## When the chain runs out of hydrogen: the multiplicity of neopentane exchange

The relation $M=1/(1-q)$ between the multiplicity of exchange and the continuation probability of a surface chain assumes that every chain step replaces an atom not yet replaced during the same visit. This section drops that assumption for neopentane, C(CH$_3$)$_4$, exchanging with D$_2$ on a model palladium surface.

### Conventions and premises

Let $d_i$ be the fraction of neopentane molecules that carry $i$ deuterium atoms, with $\sum_i d_i=1$, and let

$$\phi=\sum_{i=0}^{12} i\,d_i$$

be the mean deuterium content per molecule. The run starts with light neopentane and pure D$_2$, so $d_0=1$ and $\phi=0$ at $t=0$. The subscript $\infty$ marks equilibrium values.

The premises are these:

1. Each neopentane molecule visits the surface at a constant rate $k$ and returns as neopentane.
2. H and D react alike, so all rates and equilibria are free of isotope effects.
3. The surface hydrogen has the same deuterium fraction $x$ as the gaseous hydrogen, and this common pool does not change noticeably during one visit. Atoms held on the surface are left out of the isotope balance.
4. A visit begins with the loss of one hydrogen atom, which leaves a neopentyl group bound through a CH$_2$ carbon. With probability $q<1$ the group makes a chain step: the bound carbon loses one of its two hydrogen atoms, chosen at random, and takes up one atom from the pool. With probability $1-q$ the group takes up a pool atom at the position vacated on adsorption, and leaves. The value of $q$ is the same at every stage.

A position is called renewed if, at the end of the visit, it holds an atom that came from the pool during that visit.

### What the two slopes measure

Let $M$ be the mean number of positions renewed per visit. The 12 hydrogen positions are equivalent, so each is renewed with probability $M/12$ per visit. A renewed position holds deuterium with probability $x$, whereas before the visit it did so with probability $\phi/12$. Summing over the positions gives

$$\frac{d\phi}{dt}=kM\left(x-\frac{\phi}{12}\right).$$

Let $\rho$ be the number of neopentane molecules per deuterium atom supplied. Every deuterium atom gained by neopentane is exchanged for a hydrogen atom given to the pool, so $x=1-\rho\phi$. Setting the rate to zero gives

$$\phi_\infty=\frac{12}{1+12\rho},\qquad \frac{d\phi}{dt}=kM\left(1-\frac{\phi}{\phi_\infty}\right).$$

Hence

$$\ln(\phi_\infty-\phi)=\ln\phi_\infty-\frac{k_\phi t}{\phi_\infty},\qquad k_\phi=kM.$$

For the light molecule, consider $t=0$, where the pool is pure deuterium. Every visit renews at least the position vacated on adsorption, so every visit removes one molecule from the $d_0$ population. The initial rate is $-\dot d_0=k$. Since $d_0-d_{0,\infty}=1-d_{0,\infty}$ at that moment,

$$\left.\frac{d}{dt}\ln(d_0-d_{0,\infty})\right|_{t=0}=-\frac{k_0}{1-d_{0,\infty}},\qquad k_0=k.$$

The quotient is therefore

$$\frac{k_\phi}{k_0}=M.$$

This derivation counts renewed positions, not reaction events. It did not use the assumption under examination, and the measured quotient keeps its meaning when that assumption is dropped.

### Where the assumption enters

The assumption enters when $M$ is translated into $q$. The probability of exactly $m$ chain steps in a visit is $(1-q)q^m$. Counting the final uptake as well, the mean number of replacement events is

$$\sum_{m=0}^{\infty}(1-q)q^m(m+1)=\frac{1}{1-q}.$$

Equating this number with $M$ requires each event to renew a different position. Stepwise exchange, $q=0$, meets the requirement because it has a single event. The first chain step meets it too, since both atoms on the bound carbon are then original. The second chain step can fail: it may remove the atom that the first step brought in. Such an event adds nothing to the number of renewed positions.

### The correction

Let the chain have access to $r$ hydrogen positions besides the one vacated on adsorption. For the neopentyl group in premise 4, $r=2$. Keeping $r$ general shows how the result with unlimited hydrogen is recovered.

Let $u_m$ be the mean number of original atoms among these $r$ positions after $m$ chain steps. Each step selects a given position with probability $1/r$, so

$$u_{m+1}=u_m\left(1-\frac1r\right),\qquad u_0=r,\qquad u_m=r\left(1-\frac1r\right)^m.$$

A visit with $m$ chain steps renews on average $1+r-u_m$ positions. Averaging over $m$ with a geometric series gives

$$M=1+r-\frac{r(1-q)}{1-q+q/r}=1+\frac{q}{1-q+q/r}.$$

For $r\to\infty$ this becomes $1/(1-q)$. At finite $r$ the difference is

$$\frac{1}{1-q}-M=\frac{q^2}{r(1-q)(1-q+q/r)}=\frac{q^2}{r}+O(q^3).$$

The first correction to the multiplicity is thus $-q^2/r$. Its factors have a direct meaning: $q^2$ is the probability that a second chain step occurs, and $1/r$ is the probability that this step removes the atom just brought in.

For neopentane,

$$M=1+\frac{q}{1-q/2}=\frac{2+q}{2-q},\qquad \frac{1}{1-q}-M=\frac{q^2}{2}+O(q^3).$$

As $q\to1$, $M$ tends to 3, the number of hydrogen positions in one methyl group, whereas $1/(1-q)$ grows without bound. A multiplicity above 3 would contradict the premises, whatever the value of $q$.

At what continuation probabilities does the limited hydrogen of one methyl group matter for the multiplicity? The plot shows $M$ against $q$ for one methyl group, $r=2$, and for unlimited hydrogen, $r\to\infty$. The two curves leave $M=1$ together and separate as $q$ grows: the curve for unlimited hydrogen crosses the line $M=3$ at $q=2/3$, while the curve for one methyl group stays below it.

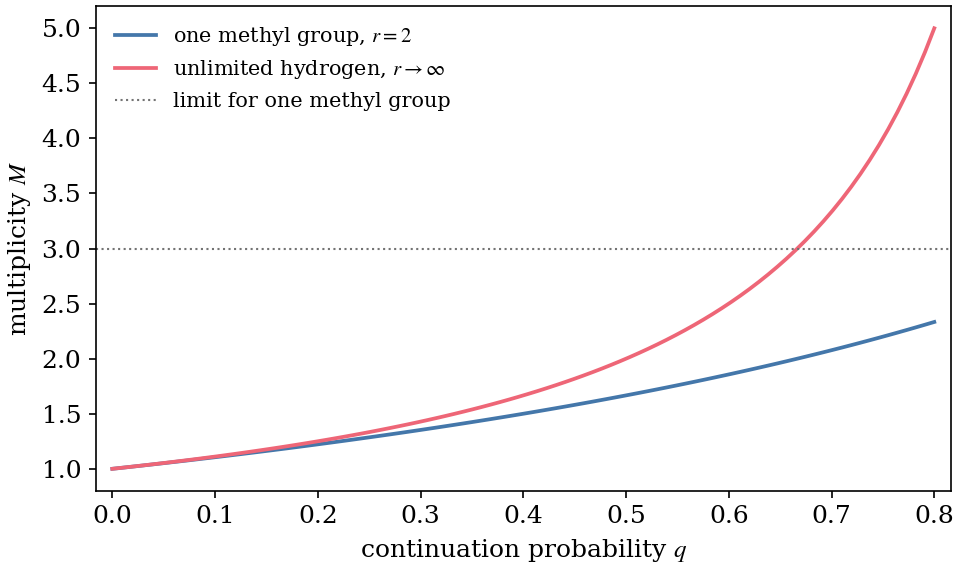

To read $q$ from a measured multiplicity, set $\delta=M-1$. Then

$$q=\frac{\delta}{1+\delta/2},\qquad q_{\mathrm u}=\frac{\delta}{1+\delta},$$

where $q_{\mathrm u}$ is the value inferred under the assumption of unlimited hydrogen. The expansions $q=\delta-\delta^2/2+\dots$ and $q_{\mathrm u}=\delta-\delta^2+\dots$ show that the assumption makes the inferred continuation probability too small by $\delta^2/2$ at leading order.

### Size for nearly stepwise exchange

Take a model run with 10 molecules of D$_2$ per molecule of neopentane. Each D$_2$ supplies two atoms, so $\rho=$ 0.0500 and $\phi_\infty=$ 7.50. With no isotope effects, the equilibrium distribution is binomial, and

$$d_{0,\infty}=\left(1-\frac{\phi_\infty}{12}\right)^{12},$$

which equals 7.73 × 10⁻⁶.

Let the readings of the exercise be a downward slope of 1.5 × 10⁻⁵ s$^{-1}$ for $\ln(\phi_\infty-\phi)$ and an initial downward slope of 10⁻⁴ s$^{-1}$ for $\ln(d_0-d_{0,\infty})$. Multiplying the first by $\phi_\infty$ and the second by $1-d_{0,\infty}$ gives

- $k_\phi=$ 1.12 × 10⁻⁴ s$^{-1}$,
- $k_0=$ 1.00 × 10⁻⁴ s$^{-1}$,
- $M=$ 1.125.

The corrected relation gives $q=$ 0.1177, while the assumption of unlimited hydrogen gives $q_{\mathrm u}=$ 0.1111.

The size of the correction to $M$ follows by holding $q$ at its corrected value. Unlimited hydrogen would then give $1/(1-q)=$ 1.133, which exceeds $M$ by 0.00833. The leading term $q^2/2$ supplies 0.00692 of this difference. Relative to $M$ the difference is 0.741 percent. Since $M$ is proportional to the ratio of the two slopes, an error of that same percentage in the slope ratio would shift $M$ by as much as the correction does.

Relative to the excess over stepwise exchange, the correction is

$$\frac{1/(1-q)-M}{M-1}=\frac{q}{2(1-q)},$$

or 6.67 percent. The chain contributes to $M$ through this excess, so the correction weighs more heavily on conclusions about the chain than on $M$ itself.

### A sharper test in the initial products

The distribution of initial products shows the loss of fresh hydrogen at a lower relative order than $M$ does. Let $P_n$ be the probability that a visit by a light molecule at $t=0$ returns it with $n$ deuterium atoms. The initial rate of formation of the species with $n$ deuterium atoms is then $kP_n$.

A visit without a chain step gives $P_1=1-q$. After the first chain step, the bound carbon holds one H and one D. From this state the group leaves with probability $1-q$, replaces D by D with probability $q/2$, and replaces H by D with probability $q/2$. The middle outcome leaves the state unchanged, so the other two are weighted by $1/(1-q/2)$:

$$P_2=\frac{q(1-q)}{1-q/2},\qquad P_3=\frac{q^2/2}{1-q/2}.$$

No visit by a light molecule gives $n>3$. The mean $P_1+2P_2+3P_3$ reproduces the corrected $M$. With unlimited hydrogen the probabilities would instead be $(1-q_{\mathrm u})q_{\mathrm u}^{\,n-1}$, with mean $1/(1-q_{\mathrm u})$.

The following table compares the two distributions at the same measured $M$.

| Deuterium atoms after one visit | One methyl group | Unlimited hydrogen |
|---|---:|---:|
| 1 | 0.882 | 0.889 |
| 2 | 0.110 | 0.0988 |
| 3 | 0.00735 | 0.0110 |
| 4 or more | 0 | 0.00137 |

In terms of the common $\delta$, the two probabilities for $n=3$ are

$$P_3=\frac{\delta^2}{2+\delta},\qquad P_{3,\mathrm u}=\frac{\delta^2}{(1+\delta)^3}.$$

Their ratio tends to $1/2$ as $\delta\to0$, and in the model run it is 0.670. Thus the correction to $M$ vanishes in the stepwise limit, while the relative correction to the triply deuterated initial product does not. Under the stated premises, $k_\phi/k_0$ gives the mean number of renewed positions, and in the model run the initial yield of that product distinguishes a chain confined to one methyl group from one with unlimited hydrogen at the same $M$.